Dear colleague,

Your two readings on antiferroelectric $\mathrm{NH_4H_2PO_4}$ fix two parameters of an F-type model. The values are made for this exercise and rounded as data are; the errors are standard errors, independent of each other, with rounding included.

| Reading | Value | Error |
|---|---|---|
| Transition temperature $T_c$ | 150.0 K | 0.5 K |
| Ordering heat $H$ absorbed from low temperature up to just below $T_c$, lattice background subtracted | 245 J/mol | 8 J/mol |

**The model.** Each phosphate group is a vertex of a square lattice, and the proton position on each bond is an arrow. Two arrows point in and two out. Vertices of weight $a$ are polarised along one diagonal, those of weight $b$ along the other, and those of weight $c$ are unpolarised. With

$$\Delta=\frac{a^2+b^2-c^2}{2ab},$$

the zero-field phases are frozen ferroelectric for $\Delta>1$, critical for $|\Delta|<1$ and antiferroelectric for $\Delta<-1$.

I take an energy $\varepsilon>0$ that does not depend on temperature, and leave out volume work. A fraction $x$ of the phosphate groups lies in large regions that follow the model; the rest adds nothing to $H$. The unknowns are $\varepsilon$ and $x$.

**Which ordering?** There are two candidates:

- F type: $a=b=e^{-\varepsilon/kT}$, $c=1$, so $\Delta=1-\tfrac12e^{2\varepsilon/kT}$. The antiferroelectric phase begins at $\Delta=-1$.
- Slater's KDP type: $a=1$, $b=c=e^{-\varepsilon/kT}$, so $\Delta=\tfrac12e^{\varepsilon/kT}$. The ferroelectric phase begins at $\Delta=1$.

Both conditions give $e^{\varepsilon/kT_c}=2$, hence

$$kT_c=\frac{\varepsilon}{\ln 2}.$$

The transition temperature therefore cannot tell them apart, but the heat can. Let $z$ be the partition function per vertex and $f=-kT\ln z$. Below $T_c$ the KDP model is frozen, with $f=0$ and zero energy. Just above $T_c$, Lieb's solution gives $\ln z=\tfrac12(\ln2-\varepsilon/kT)$ to leading order, so the energy per vertex jumps to $\varepsilon/2$ and the entropy by $\varepsilon/(2T_c)=\tfrac{k}{2}\ln2$. A KDP-type crystal would thus have $H=0$ below $T_c$ for every $x$. Your $H$ lies more than ten standard errors above zero, which rules out this candidate and leaves the F type of the two.

**Heat of the F model.** Below $T_c$ define $\lambda>0$ by $e^{\varepsilon/kT}=2\cosh(\lambda/2)$, so that $\Delta=-\cosh\lambda$. Lieb's solution reads

$$\ln z=-\frac{\varepsilon}{kT}+g(\lambda),\qquad g(\lambda)=\frac{\lambda}{2}+\sum_{m=1}^{\infty}\frac{e^{-m\lambda}\tanh m\lambda}{m}.$$

With $\beta=1/kT$, the definition of $\lambda$ gives $d\lambda/d\beta=2\varepsilon\coth(\lambda/2)$. The energy per vertex, $U=-\partial\ln z/\partial\beta$, is then

$$U=\varepsilon\left[1-2\coth\!\left(\frac{\lambda}{2}\right)g'(\lambda)\right].$$

At $T_c$, $\lambda\to0$. Write the sum as $\sum_m\lambda h(m\lambda)$ with $h(y)=e^{-y}\tanh(y)/y$, where $h(0)=1$ and $h'(0)=-1$. The Euler–Maclaurin formula turns it into

$$\int_0^\infty h\,dy-\frac{\lambda}{2}+\frac{\lambda^2}{12}+O(\lambda^4).$$

The linear terms in $g$ cancel, so $g'(\lambda)\to\lambda/6$. Since $\coth(\lambda/2)\to2/\lambda$,

$$U(T_c)=\varepsilon\left(1-\frac23\right)=\frac{\varepsilon}{3}.$$

The ground state has $U=0$, so $H=xN_A\varepsilon/3$.

**Inversion.** The two relations give

$$\varepsilon=kT_c\ln2,\qquad x=\frac{3H}{RT_c\ln2}.$$

**Errors.** To first order, an error $\delta T$ in $T_c$ and an error $\delta H$ in $H$ produce

$$\delta\varepsilon=k\ln2\,\delta T,\qquad \frac{\delta x}{x}=\frac{\delta H}{H}-\frac{\delta T}{T_c}.$$

Averaging the squares of independent errors gives

$$\sigma_\varepsilon=k\ln2\,\sigma_T,\qquad \frac{\sigma_x}{x}=\sqrt{\left(\frac{\sigma_H}{H}\right)^2+\left(\frac{\sigma_T}{T_c}\right)^2}.$$

The shared $\delta T$ correlates the two results, with coefficient

$$\rho=-\frac{\sigma_T/T_c}{\sigma_x/x}.$$

Your readings yield

- $\varepsilon$ = 8.96 ± 0.03 meV,
- $x$ = 0.85 ± 0.03,
- $\rho$ = -0.10.

The relative error of $H$ exceeds that of $T_c$, so a better calorimetric run improves $x$ more than an equal fractional improvement in thermometry. A background subtraction that leaves a bias $B$ in $H$ shifts $x$ by $3B/(RT_c\ln2)$ and leaves $\varepsilon$ unchanged.

Within the model, $x$ lies more than three standard errors below 1: part of the sample does not take part in the ordering. Two readings have fixed two parameters, so none is left over to test the F model itself. A third reading of the heat, up to a temperature $T<T_c$, would do so: its ratio to $H$ must equal $3U(T)/\varepsilon$, in which $x$ cancels.

The ratio is close to zero at low temperature, rises most steeply some way below $T_c$, and then approaches 1 with a smaller slope. The curve shows $3U(T)/\varepsilon$ for the F model, with $T_c$ held at your reading of 150.0 K.

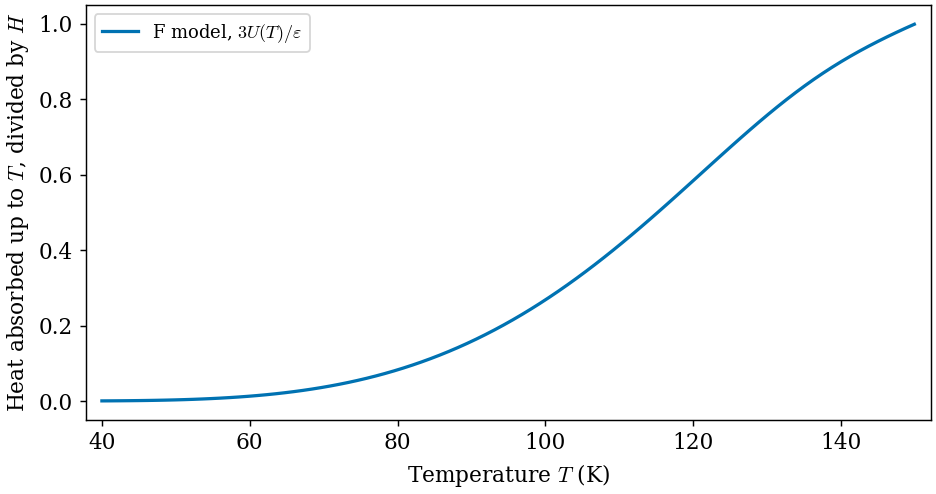

